\section{The Rashba--Sheka--Pikus Hamiltonian from $C_{6v}$ invariants}

\subsection{Conventions and result}

The states considered are the orbital triplet $(X,Y,Z)$ at the $\Gamma$ point of wurtzite CdSe, with $z$ along the $c$ axis, each multiplied by a spinor. The functions are real. Under the point group $C_{6v}$ the pair $(X,Y)$ transforms like $(x,y)$, which is the representation $\Gamma_5$ here, and $Z$ transforms like $z$, which is $\Gamma_1$. The remaining labels are $\Gamma_2$ for an axial component along $c$, $\Gamma_6$ for $(x^2-y^2,2xy)$, and $\Gamma_3,\Gamma_4$ for the two one-dimensional representations that are odd under a half turn about $c$.

In the order $X,Y,Z$ the matrices $(L_a)_{bc}=-i\epsilon_{abc}$ act on the triplet. The other definitions are
\begin{equation}
L_\pm=\frac{L_x\pm iL_y}{\sqrt2},\quad k_\pm=k_x\pm ik_y,\quad \sigma_\pm=\frac{\sigma_x\pm i\sigma_y}{2},\quad k_t^2=k_x^2+k_y^2,
\end{equation}
and $\{A,B\}=AB+BA$. To second order in $k$, with $k$-independent spin-orbit terms, the Hamiltonian is
\begin{align}
H={}&\Delta_1L_z^2+\Delta_2L_z\sigma_z+\sqrt2\,\Delta_3(L_+\sigma_-+L_-\sigma_+)\nonumber\\
&+(A_1+A_3L_z^2)k_z^2+(A_2+A_4L_z^2)k_t^2\nonumber\\
&+A_5(L_+^2k_-^2+L_-^2k_+^2)+A_6k_z(\{L_z,L_+\}k_-+\{L_z,L_-\}k_+)\nonumber\\
&+iA_7(L_+k_--L_-k_+).
\label{eq:rsp}
\end{align}
There are three real $\Delta_i$ and seven real $A_i$, besides a constant multiple of the identity that sets the zero of energy. The spectrum depends on $k_x$ and $k_y$ through $k_t$ alone.

\subsection{First derivation: theory of invariants}

The Hamiltonian is a Hermitian matrix polynomial in $\mathbf k$. It must be unchanged when a symmetry operation acts on $\mathbf k$, on the orbital matrices and on the spin matrices together. Because the triplet transforms as a polar vector, $\mathbf L$ transforms as an axial vector, as does $\boldsymbol\sigma$. The nine independent Hermitian orbital matrices are combinations of
\begin{equation}
1,\;L_z^2,\;\{L_z,L_\pm\},\;L_\pm^2\qquad\text{and}\qquad L_z,\;L_\pm .
\end{equation}

\paragraph{Time reversal.} In the real basis, time reversal of the orbital part is complex conjugation. The matrices $L_x,L_y,L_z$ are imaginary and therefore odd, while their symmetrized products are even. Both $\mathbf k$ and $\boldsymbol\sigma$ are odd. Terms linear in $\mathbf k$ without spin, and terms linear in $\boldsymbol\sigma$ without $\mathbf k$, must contain one component of $\mathbf L$. Spin-free terms of order $k^0$ and $k^2$ must contain the even matrices.

\paragraph{Sixfold rotation.} Under a rotation by $\varphi$ about $c$ each factor acquires a phase $e^{i\ell\varphi}$. The index $\ell$ is $0$ for $z$ components, $\pm1$ for $L_\pm,k_\pm,\sigma_\pm$, and additive in products. A sixfold rotation admits products whose total $\ell$ is a multiple of 6. The orbital factor has $|\ell|\le2$, and so has a quadratic form in $\mathbf k$, so the total satisfies $|\ell|\le4$. For $\mathbf L$ combined with $\mathbf k$ or $\boldsymbol\sigma$ it satisfies $|\ell|\le2$. Hence the total $\ell$ vanishes in every admitted term.

\paragraph{Vertical mirror.} The reflection $y\to-y$ acts as
\begin{equation}
k_\pm\to k_\mp,\quad k_z\to k_z,\quad L_\pm\to-L_\mp,\quad L_z\to-L_z,
\end{equation}
and on $\boldsymbol\sigma$ as on $\mathbf L$. Together with the sixfold rotation it generates $C_{6v}$. The Hermitian products with $\ell=0$ are now sorted as follows.
\begin{itemize}
\item Order $k^0$, no spin: $1$ and $L_z^2$ are both even and remain.
\item Order $k^0$, with spin: $L_z\sigma_z$ and $L_+\sigma_-+L_-\sigma_+$ are even; $i(L_+\sigma_--L_-\sigma_+)$ is odd and drops out.
\item Order $k$: $L_zk_z$ and $L_+k_-+L_-k_+$ are odd and drop out; $i(L_+k_--L_-k_+)$ is even.
\item Order $k^2$: $1$ and $L_z^2$, each times $k_z^2$ or $k_t^2$, give four even terms. The sums $L_+^2k_-^2+L_-^2k_+^2$ and $k_z(\{L_z,L_+\}k_-+\{L_z,L_-\}k_+)$ are even. The corresponding differences, multiplied by $i$, are odd.
\end{itemize}
The survivors are the constant and the ten terms of Eq.~\eqref{eq:rsp}. They are linearly independent, since they combine independent orbital and spin matrices with independent monomials in $\mathbf k$. Hermiticity makes their coefficients real.

The count can be checked with characters. For a rotation by $\varphi$ both kinds of vector have the character $\chi=1+2\cos\varphi$; for a vertical mirror a polar vector has $+1$ and an axial vector $-1$. A symmetric second-rank tensor has $\chi_S(g)=\frac12[\chi(g)^2+\chi(g^2)]$, which is 2 for a mirror. The group averages are
\begin{equation}
\langle\chi_S\rangle=2,\quad \langle\chi_L\chi_\sigma\rangle=2,\quad\langle\chi_L\chi_k\rangle=1,\quad\langle\chi_S^2\rangle=6,
\end{equation}
in agreement with the four items of the list.

\paragraph{Axial symmetry.} Since every term has $\ell=0$, $H$ is covariant under rotation by any angle:
\begin{equation}
U_\varphi H(\mathbf k)U_\varphi^\dagger=H(R_\varphi\mathbf k),\qquad U_\varphi=e^{-i\varphi(L_z+\sigma_z/2)} .
\end{equation}
The matrices at $\mathbf k$ and $R_\varphi\mathbf k$ are unitarily equivalent and have the same eigenvalues.

\subsection{Second derivation: perturbation theory with remote states}

This route starts from the microscopic Hamiltonian and evaluates matrix elements. With $m_0$ the free-electron mass, $c_0$ the speed of light and $V$ the crystal potential,
\begin{equation}
H=\frac{p^2}{2m_0}+V+\frac{\hbar}{m_0}\mathbf k\cdot\mathbf p+\frac{\hbar^2k^2}{2m_0}+\mathbf S\cdot\boldsymbol\sigma,\qquad
\mathbf S=\frac{\hbar}{4m_0^2c_0^2}\,\nabla V\times\mathbf p .
\end{equation}

\paragraph{Zone centre.} The states $X$ and $Y$ are degenerate partners. Their energy above $Z$ defines $\Delta_1$, and this gives $\Delta_1L_z^2$. The operator $\mathbf S$ is imaginary and Hermitian, so its matrix in real states is imaginary and antisymmetric. It transforms as an axial vector. The nonzero elements allowed by $C_{6v}$ are, with their transposes,
\begin{equation}
\langle X|S_z|Y\rangle=-i\Delta_2,\qquad \langle Y|S_x|Z\rangle=\langle Z|S_y|X\rangle=-i\Delta_3 .
\end{equation}
They assemble to $\Delta_2L_z\sigma_z+\Delta_3(L_x\sigma_x+L_y\sigma_y)$. Because $L_+\sigma_-+L_-\sigma_+=(L_x\sigma_x+L_y\sigma_y)/\sqrt2$, this is the spin-orbit part of Eq.~\eqref{eq:rsp}.

\paragraph{First order in $k$.} Momentum elements between real states are imaginary, so diagonal elements vanish. The product $\Gamma_5\otimes\Gamma_5=\Gamma_1+\Gamma_2+\Gamma_6$ contains no $\Gamma_5$, so $p_x$ and $p_y$ do not connect $X$ and $Y$. The component $p_z$ belongs to $\Gamma_1$ and connects neither $X$ with $Y$ nor either of them with $Z$. What remains is
\begin{equation}
\frac{\hbar}{m_0}\langle X|p_x|Z\rangle=\frac{\hbar}{m_0}\langle Y|p_y|Z\rangle=iP
\end{equation}
with one real constant $P$, so that $H_{XZ}=iPk_x$ and $H_{YZ}=iPk_y$.

\paragraph{Second order in $k$.} Let the triplet have the common energy $E_v$ in the denominators, and let $n$ run over real remote states. Write $\sum_lk_l\langle i|p_l|n\rangle=iv_i^{(n)}$ with real $v_i^{(n)}$. L\"owdin's second-order formula gives
\begin{equation}
H^{(2)}_{ij}=\frac{\hbar^2k^2}{2m_0}\delta_{ij}+\sum_nw_nv_i^{(n)}v_j^{(n)},\qquad w_n=\frac{\hbar^2}{m_0^2(E_v-E_n)} .
\end{equation}
A remote state couples if it transforms as a product of a triplet state and a component of $\mathbf p$. This excludes $\Gamma_3$ and $\Gamma_4$. By Schur's lemma the coupling vectors $(v_X,v_Y,v_Z)$ of the other types are
\begin{align}
\Gamma_1:&\;(\alpha k_x,\alpha k_y,\beta k_z), &
\Gamma_2:&\;(\gamma k_y,-\gamma k_x,0),\nonumber\\
\Gamma_5:&\;(\kappa k_z,0,\lambda k_x),\,(0,\kappa k_z,\lambda k_y), &
\Gamma_6:&\;(\eta k_x,-\eta k_y,0),\,(\eta k_y,\eta k_x,0),
\end{align}
with real constants. Let $w_1,w_2,w_5,w_6$ be the weights of the four types; if a type occurs more than once, its contributions are summed. Adding the products of the coupling vectors gives
\begin{align}
H^{(2)}_{XX}&=\mathcal L_1k_x^2+\mathcal M_1k_y^2+\mathcal M_2k_z^2, &
H^{(2)}_{YY}&=\mathcal M_1k_x^2+\mathcal L_1k_y^2+\mathcal M_2k_z^2,\nonumber\\
H^{(2)}_{ZZ}&=\mathcal M_3k_t^2+\mathcal L_2k_z^2, &
H^{(2)}_{XY}&=(\mathcal L_1-\mathcal M_1)k_xk_y,\nonumber\\
H^{(2)}_{XZ}&=\mathcal N_2k_xk_z, &
H^{(2)}_{YZ}&=\mathcal N_2k_yk_z,
\label{eq:cart}
\end{align}
where, with $h_0=\hbar^2/2m_0$,
\begin{align}
\mathcal L_1&=h_0+w_1\alpha^2+w_6\eta^2, & \mathcal M_1&=h_0+w_2\gamma^2+w_6\eta^2, & \mathcal M_2&=h_0+w_5\kappa^2,\nonumber\\
\mathcal M_3&=h_0+w_5\lambda^2, & \mathcal L_2&=h_0+w_1\beta^2, & \mathcal N_2&=w_1\alpha\beta+w_5\kappa\lambda .
\end{align}
In $H^{(2)}_{XY}$ the two $\Gamma_6$ partners cancel, leaving $w_1\alpha^2-w_2\gamma^2=\mathcal L_1-\mathcal M_1$.

\paragraph{Independence.} With one remote level of each type, the Jacobian of $(\mathcal L_1,\mathcal M_1,\mathcal M_2,\mathcal M_3,\mathcal L_2,\mathcal N_2)$ with respect to $(\alpha,\gamma,\beta,\kappa,\lambda,\eta)$ is
\begin{equation}
-2^5\,w_1^2w_2w_5^2w_6\,\beta^2\gamma\kappa\lambda\eta .
\end{equation}
It is nonzero when all couplings are nonzero, so no relation among the six coefficients is imposed by symmetry.

\paragraph{Identification.} The Cartesian elements of the invariants follow from $L_z^2=\mathrm{diag}(1,1,0)$, $L_x^2-L_y^2=\mathrm{diag}(-1,1,0)$ and $\{L_a,L_b\}_{ab}=-1$ for $a\ne b$. Comparison with Eq.~\eqref{eq:cart} and with the linear term yields
\begin{align}
A_1&=\mathcal L_2, & A_2&=\mathcal M_3, & A_3&=\mathcal M_2-\mathcal L_2, & A_4&=\tfrac12(\mathcal L_1+\mathcal M_1)-\mathcal M_3,\nonumber\\
A_5&=\tfrac12(\mathcal M_1-\mathcal L_1), & A_6&=-\frac{\mathcal N_2}{\sqrt2}, & A_7&=-\frac{P}{\sqrt2}.
\end{align}
The map is invertible, and Eq.~\eqref{eq:rsp} is recovered term by term.

\paragraph{Axial symmetry.} With the column vector $\mathbf k_t=(k_x,k_y)^T$ the orbital blocks are
\begin{equation}
\begin{aligned}
H_{tt}&=\Delta_1+\mathcal M_1k_t^2+\mathcal M_2k_z^2+(\mathcal L_1-\mathcal M_1)\mathbf k_t\mathbf k_t^T,\\
H_{tZ}&=(\mathcal N_2k_z+iP)\mathbf k_t,\qquad H_{ZZ}=\mathcal M_3k_t^2+\mathcal L_2k_z^2 .
\end{aligned}
\end{equation}
A rotation of $\mathbf k_t$ is matched by the same rotation of $(X,Y)$. The spin-orbit part commutes with $L_z+\sigma_z/2$, so rotating the spin as well leaves it unchanged. The eigenvalues therefore do not depend on the azimuth of $\mathbf k$.

\subsection{Evaluation for a CdSe model}

At $\mathbf k=0$ the sum $L_z+\sigma_z/2$ is conserved and the levels are three doublets,
\begin{equation}
E_1=\Delta_1+\Delta_2,\qquad E_{2,3}=\frac{\Delta_1-\Delta_2}{2}\pm\sqrt{\Big(\frac{\Delta_1-\Delta_2}{2}\Big)^2+2\Delta_3^2}.
\end{equation}
The assumed model parameters are $\Delta_1=40$~meV, $\Delta_2=140$~meV and $\Delta_3=140$~meV. The second and third doublets then lie 25.8 and 434~meV below the first.

For finite $\mathbf k$ the assumed values of $A_1,\dots,A_6$, in units of $\hbar^2/2m_0$, are $-10$, $-1$, $9$, $-5$, $4$ and $6$, and $A_7=5$~meV\,nm is assumed as well. The compiled lattice constants of CdSe, $a=4.2985$~\AA\ and $c=7.0152$~\AA\ (PVEducation), fix the distances $\Gamma M=2\pi/(\sqrt3a)$ and $\Gamma A=\pi/c$. Taking 5\% of each gives $k_t=0.0422$~\AA$^{-1}$ and $k_z=0.0224$~\AA$^{-1}$. Diagonalization of the six-by-six matrix places the highest level at 155.282~meV for azimuth $0$ and at 155.282~meV for azimuth $\pi/6$. The other five levels agree in the same way.

The highest level falls further from $\Gamma$ along $k_t$ than along $k_z$. The plot shows the upper level of each pair that starts from a doublet at $\Gamma$, with $k_t=0$ on the left, $k_z=0$ on the right and the model parameters given above.

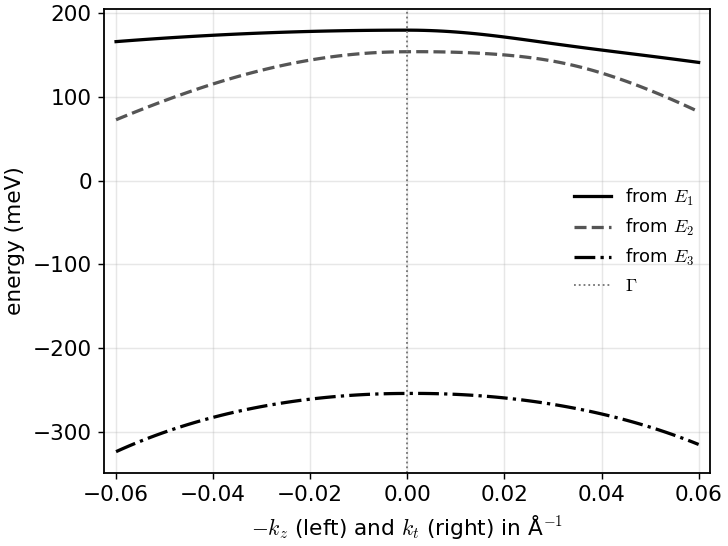

\subsection{What each route assumes}

Both routes assume $C_{6v}$ symmetry at $\Gamma$, time-reversal symmetry, a triplet of type $\Gamma_5+\Gamma_1$, truncation after $k^2$, and spin-orbit terms independent of $\mathbf k$.

The first route further assumes that the effective Hamiltonian is a polynomial in $\mathbf k$. It uses no microscopic Hamiltonian and leaves the values of the coefficients open.

The second route further assumes a one-electron Hamiltonian with a local potential, remote levels separated in energy from the triplet, and one energy $E_v$ for the triplet in the denominators. It omits spin-orbit coupling from the remote-state sums. In return it expresses each $A_i$ through momentum matrix elements and level energies.